## Can one lifetime curve identify a defect level?

**Question.** I have two boron-doped silicon wafers, A with 1 Ω cm and B with 10 Ω cm, and both hold the same iron content. For each I have the recombination lifetime as a function of the excess carrier density. Can I read the trap energy and the ratio of the capture coefficients from a single curve? If not, what does the second wafer add?

---

**Answer.** A single curve gives one relation between the two unknowns. With $r$ the ratio of low- to high-injection lifetime, that relation in p-type material is

$$k=\frac{1+p_1/p_0-r}{r-n_1/p_0},\qquad k=\frac{\tau_{p0}}{\tau_{n0}} .$$

A second doping fixes $k$, but in general leaves two trap energies. A second temperature can separate those two. The problems below build this up step by step.

**Conventions and premises.** The semiconductor is nondegenerate and holds one kind of defect with a single level $E_t$. The defect density $N$ is low enough that the excess densities of electrons and holes are equal, $\Delta n=\Delta p$. The lifetime is the part due to this defect, with other recombination channels already subtracted. The equilibrium densities are $n_0$ and $p_0$, with $n_0p_0=n_i^2$. Energies are counted from the valence band edge, $\varepsilon=E_t-E_v$, and the level's degeneracy factor is set to one, so that

$$p_1=N_v e^{-\varepsilon/k_BT},\qquad n_1=N_c e^{-(E_g-\varepsilon)/k_BT},\qquad n_1p_1=n_i^2 .$$

### Problem 1: the lifetime at any injection

Electrons and holes are captured with coefficients $c_n$ and $c_p$. Find the steady-state lifetime $\tau=\Delta n/U$, where $U$ is the net recombination rate.

**Solution.** Let $f$ be the fraction of defects occupied by an electron. Capture minus emission gives

$$U_n=Nc_n[(1-f)n-fn_1],\qquad U_p=Nc_p[fp-(1-f)p_1].$$

In the steady state $U_n=U_p=U$, so

$$f=\frac{c_nn+c_pp_1}{c_n(n+n_1)+c_p(p+p_1)} .$$

Insert this into $U_n$ and define $\tau_{n0}=1/(Nc_n)$ and $\tau_{p0}=1/(Nc_p)$:

$$U=\frac{np-n_i^2}{\tau_{p0}(n+n_1)+\tau_{n0}(p+p_1)} .$$

With $n=n_0+\Delta n$ and $p=p_0+\Delta n$, the numerator is $\Delta n\,(n_0+p_0+\Delta n)$. Hence

$$\tau(\Delta n)=\frac{\tau_{p0}(n_0+n_1+\Delta n)+\tau_{n0}(p_0+p_1+\Delta n)}{n_0+p_0+\Delta n}.$$

This is the Shockley–Read–Hall (SRH) lifetime. The definitions also give $k=\tau_{p0}/\tau_{n0}=c_n/c_p$, in which the defect density has cancelled.

### Problem 2: how much information does one curve hold?

Take p-type material with $n_0\ll p_0$ and $kn_0\ll p_0$. Find the low- and high-injection limits, and show that they determine the entire curve when $p_0$ is known.

**Solution.** Under the two premises $n_0$ drops out of the lifetime. The limits $\Delta n\to0$ and $\Delta n\to\infty$ are then

$$\tau_L=\tau_{n0}\left(1+\frac{p_1}{p_0}\right)+\tau_{p0}\frac{n_1}{p_0},\qquad \tau_H=\tau_{n0}+\tau_{p0}.$$

In the numerator of $\tau(\Delta n)$, the terms without $\Delta n$ add up to $p_0\tau_L$, and the factor multiplying $\Delta n$ is $\tau_H$. Therefore

$$\tau(\Delta n)=\frac{p_0\tau_L+\Delta n\,\tau_H}{p_0+\Delta n}.$$

At known $p_0$ the curve holds two numbers, $\tau_L$ and $\tau_H$. The defect has three unknowns, $\tau_{n0}$, $\tau_{p0}$ and $\varepsilon$. More points on the same curve refine the two numbers but add no third equation.

### Problem 3: the defect parameter curve

Given $r=\tau_L/\tau_H$, find every pair $(\varepsilon,k)$ compatible with the curve. Which energies are excluded?

**Solution.** Divide the two limits and cancel $\tau_{n0}$:

$$r=\frac{1+p_1/p_0+k\,n_1/p_0}{1+k}.$$

Multiply by $1+k$ and collect the terms in $k$:

$$k\left(r-\frac{n_1}{p_0}\right)=1+\frac{p_1}{p_0}-r .$$

For $r\neq n_1/p_0$ this gives

$$\boxed{k(\varepsilon)=\frac{1+p_1/p_0-r}{r-n_1/p_0}}$$

If $r=n_1/p_0$, no $k$ solves the equation unless $1+p_1/p_0=r$ as well, in which case every $k$ does.

Each energy with $k>0$ reproduces the measured curve. Choose

$$\tau_{n0}=\frac{\tau_H}{1+k},\qquad \tau_{p0}=\frac{k\,\tau_H}{1+k}.$$

Both limits then have their measured values, and by Problem 2 so does the lifetime at every injection.

The condition $k>0$ requires numerator and denominator to have the same sign.

- **For $r\le1$** the numerator is positive, so the condition is $n_1<rp_0$. This excludes levels too close to the conduction band.
- **For $r>1$ with $r(r-1)p_0^2>n_i^2$** there are two allowed ranges. Either $p_1>(r-1)p_0$, which implies $n_1<rp_0$, or $n_1>rp_0$, which implies $p_1<(r-1)p_0$. The energies between these ranges are excluded.

### Problem 4: a second doping

Two wafers with hole densities $p_A\neq p_B$ contain the same kind of defect and are measured at the same temperature. Their ratios are $r_A$ and $r_B$. Where do their defect parameter curves intersect?

**Solution.** Define $S=p_1+kn_1$, which is the same in both wafers. The relation of Problem 3 becomes

$$r_A p_A(1+k)=p_A+S,\qquad r_B p_B(1+k)=p_B+S .$$

Subtraction gives $k$, and back-substitution gives $S$:

$$k=\frac{p_A-p_B}{r_Ap_A-r_Bp_B}-1,\qquad S=\frac{p_Ap_B(r_B-r_A)}{r_Ap_A-r_Bp_B}.$$

Thus $k$ is unique. For the energy, put $n_1=n_i^2/p_1$ into the definition of $S$:

$$p_1^2-Sp_1+kn_i^2=0,\qquad p_1^{(1)}=\frac{S+\sqrt{S^2-4kn_i^2}}{2},\qquad p_1^{(2)}=\frac{kn_i^2}{p_1^{(1)}} .$$

The roots are real because $p_1+kn_1\ge2\sqrt{k}\,n_i$, and they are positive because their sum and product are positive. They give two energies $\varepsilon_j=k_BT\ln(N_v/p_1^{(j)})$, which coincide when $S=2\sqrt{k}\,n_i$. Their sum follows from the product of the roots:

$$\varepsilon_1+\varepsilon_2=E_g-k_BT\ln\frac{kN_c}{N_v}.$$

A third doping at the same temperature cannot choose between them, since its ratio again depends on the defect through $k$ and $S$ alone.

### Problem 5: a second temperature

The pair $\varepsilon_1\neq\varepsilon_2$ was found at $T_1$. Assume that $k$, $E_g$, $\varepsilon$ and $p_0$ do not change with temperature, and that $N_c$ and $N_v$ both scale as $T^{3/2}$. When does a measurement at $T_2\neq T_1$ distinguish the two levels?

**Solution.** At $T_2$ let the first level have $P=p_1$ and $Q=kn_1$, so that $S_1=P+Q$. Define

$$q=\left(\frac{kN_c}{N_v}\right)^{1-T_1/T_2}.$$

Use the sum rule of Problem 4, taken at $T_1$, to eliminate $\varepsilon_2$. The second level then has $p_1=Q/q$ and $kn_1=qP$ at $T_2$. The difference is

$$S_2-S_1=qP+\frac{Q}{q}-P-Q=(q-1)\left(P-\frac{Q}{q}\right).$$

The last bracket is the difference between the two levels' values of $p_1$, so it is nonzero for $\varepsilon_1\ne\varepsilon_2$. The measurement therefore distinguishes them when $q\neq1$, that is, when $kN_c\neq N_v$. The ratio to compare with the reading is

$$r_j(T_2)=\frac{1+S_j(T_2)/p_0}{1+k}.$$

### Problem 6: the two iron-containing wafers

At 300 K the readings are as follows.

| wafer | resistivity (Ω cm) | $\tau_L$ (µs) | $\tau_H$ (µs) |
|---|---|---|---|
| A | 1 | 5.2 | 12 |
| B | 10 | 15.6 | 12 |

At 350 K, wafer B gives $r=$ 5.1. Find $k$ and the trap level.

**Model.** Assume that the iron forms the same single-level centre at the same density in both wafers. The equal values of $\tau_H$ agree with this. The silicon band gap is 1.12 eV (compiled value at 300 K, Wing 2021), and the model keeps it fixed at both temperatures. Further assumed parameters are a hole mobility of 450 cm²/(V s) in both wafers and, at 300 K, $N_c=$ 3 × 10¹⁹ cm⁻³ and $N_v=$ 2 × 10¹⁹ cm⁻³. The temperature premises are those of Problem 5.

**Solution, step 1: dopings and ratios.** With holes carrying the current, $p_0=1/(e\rho\mu_p)$. This gives

- wafer A: $p_A=$ 1.39 × 10¹⁶ cm⁻³ and $r_A=$ 0.433;
- wafer B: $p_B=$ 1.39 × 10¹⁵ cm⁻³ and $r_B=$ 1.30.

**Step 2: each curve by itself.** The boxed formula gives these values of $k$:

| $\varepsilon$ (eV) | $k$ from wafer A | $k$ from wafer B |
|---|---|---|
| 0.2 | 2.76 | 4.61 |
| 0.3 | 1.34 | −0.130 |
| 0.56 | 1.31 | −0.231 |
| 0.8 | 1.34 | −0.248 |
| 0.88 | 2.44 | 0.422 |

A negative entry marks an excluded energy. Wafer A allows every level in the gap below $\varepsilon=$ 0.900 eV. Wafer B has $r>1$ and excludes the range from 0.279 to 0.869 eV. Neither wafer alone fixes $k$ or $\varepsilon$.

**Step 3: both curves together.** Problem 4 gives $k=$ 1.97 and $S=$ 3.96 × 10¹⁵ cm⁻³. With $\tau_H$ this means $\tau_{n0}=$ 4.04 µs and $\tau_{p0}=$ 7.96 µs. The two candidate levels are

- $\varepsilon_1=$ 0.220 eV above the valence band edge;
- $\varepsilon_2=$ 0.872 eV above the valence band edge, which is 0.248 eV below the conduction band edge.

Both reproduce both lifetime curves at 300 K.

Which of the levels allowed by wafer A also agree with wafer B? The plot gives each energy the $k$ that wafer A requires and shows the ratio $r_B$ this pair predicts at 300 K, with $p_A=$ 1.39 × 10¹⁶ cm⁻³, $p_B=$ 1.39 × 10¹⁵ cm⁻³ and $r_A=$ 0.433 held fixed. The prediction meets the measured $r_B=$ 1.30 only at $\varepsilon_1$ and $\varepsilon_2$; it is too low between them and too high outside.

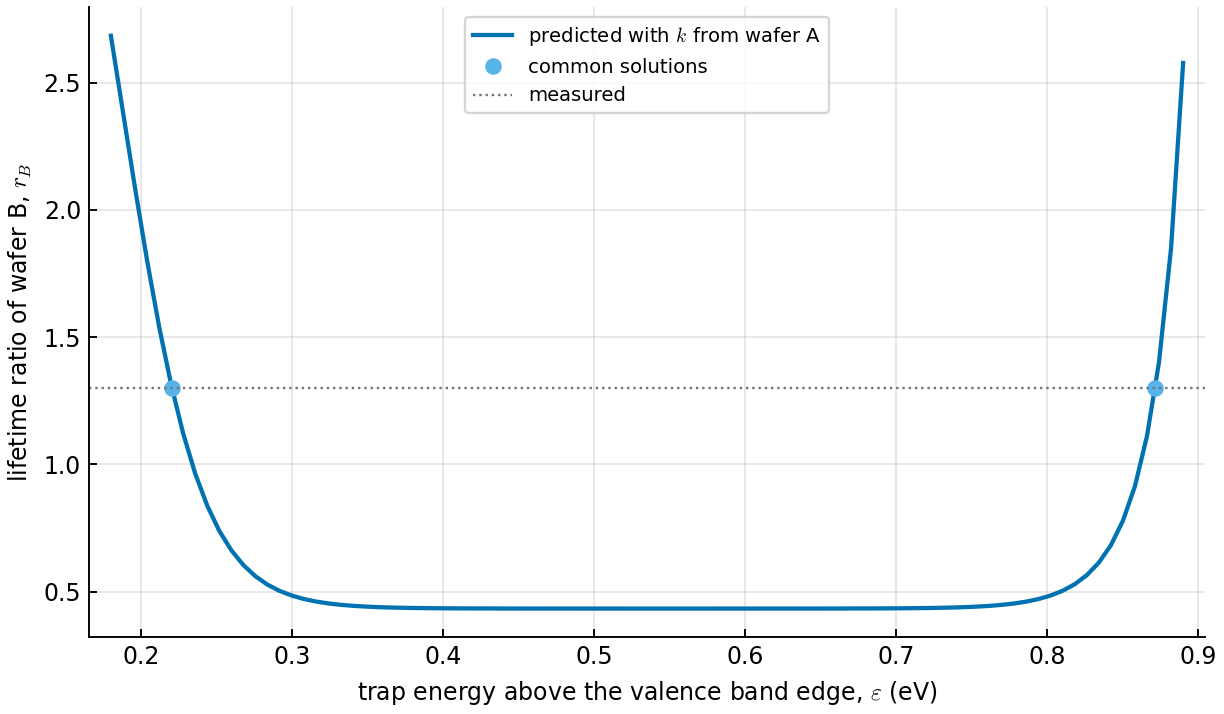

**Step 4: the second temperature.** For wafer B at 350 K, the first candidate predicts $r=$ 4.44 and the second predicts $r=$ 5.13. The reading 5.1 lies closer to the second prediction and selects $\varepsilon_2$.

**Step 5: check of the premise.** The largest value of $kn_0/p_0$ in these measurements belongs to wafer B at 350 K and is 7.3 × 10⁻⁸. The corresponding value of $n_0/p_0$ is 3.7 × 10⁻⁸. Dropping $n_0$ is therefore consistent with the result.

**Result.** Within this model the centre has $k=$ 1.97 and lies 0.248 eV below the conduction band edge. The first curve gave a line of possible defects, the second doping reduced it to two points, and the second temperature selected one of them.